# Choosing the bulk reference for a segregation energy

**Need.** A donor may settle at a metal–semiconductor contact or deep in the semiconductor. Choose the charge state $q$ of the deep reference, 0 or +1, so that the segregation energy (contact site minus deep site) has the right sign. The contact is a chain model with independent electrons and no atomic relaxation, and represents no particular material.

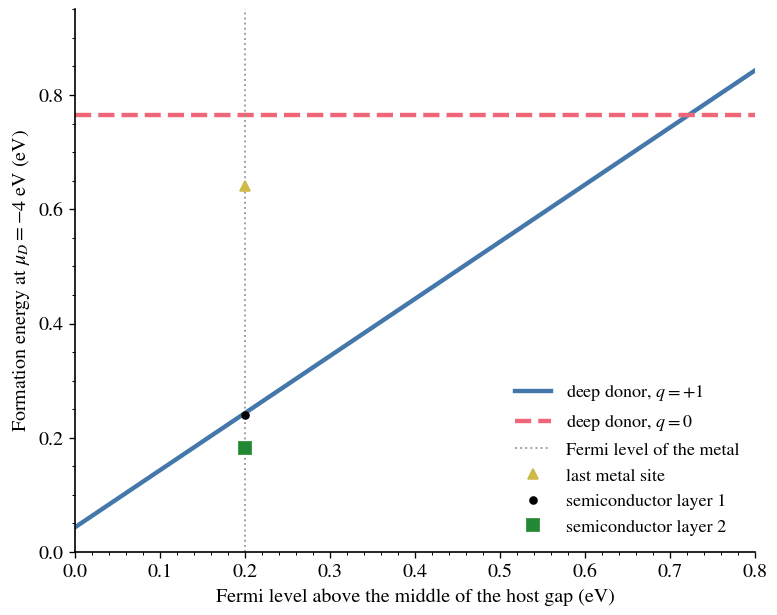

## Building the choice

**The lines.** The neutral donor exchanges no electron with the metal, so its dashed line is flat. The ionized donor hands over one electron at the Fermi level, which gives the blue line unit slope. Left of the crossing, blue is lower and the ionized donor is the stable reference. At the crossing, the Fermi level reaches the donor level. Beyond it, independent electrons fill that level twice, so the stable state is $q=-1$, which is not drawn.

**The dotted line.** This is where the metal holds the Fermi level. Follow it up from blue to dashed: the gap is about 0.52 eV. With unit slope, that is also the horizontal distance to the crossing.

**The markers.** A site's segregation energy is its height above the reference line. Measure the yellow triangle from each line in turn: the two references disagree about whether the donor prefers that metal site. The dopant's chemical potential $\mu_D$ cannot settle the matter, since changing it moves lines and markers together.

## Choice and margin

Take $q=+1$. The Fermi level could rise by about 0.52 eV before the ionized donor ceased to be the stable reference.

The potential alignment between bulk and contact cells needs a tighter specification. An error there shifts the blue line vertically but leaves the markers in place. The green square lies only about 0.06 eV below blue, so an alignment term too low by more than this would reverse the verdict for layer 2, with the charge state still correctly chosen. Band bending at the reference depth acts in the same way: bands 0.06 eV higher there than in the flat-band reference used here would cancel the preference for layer 2.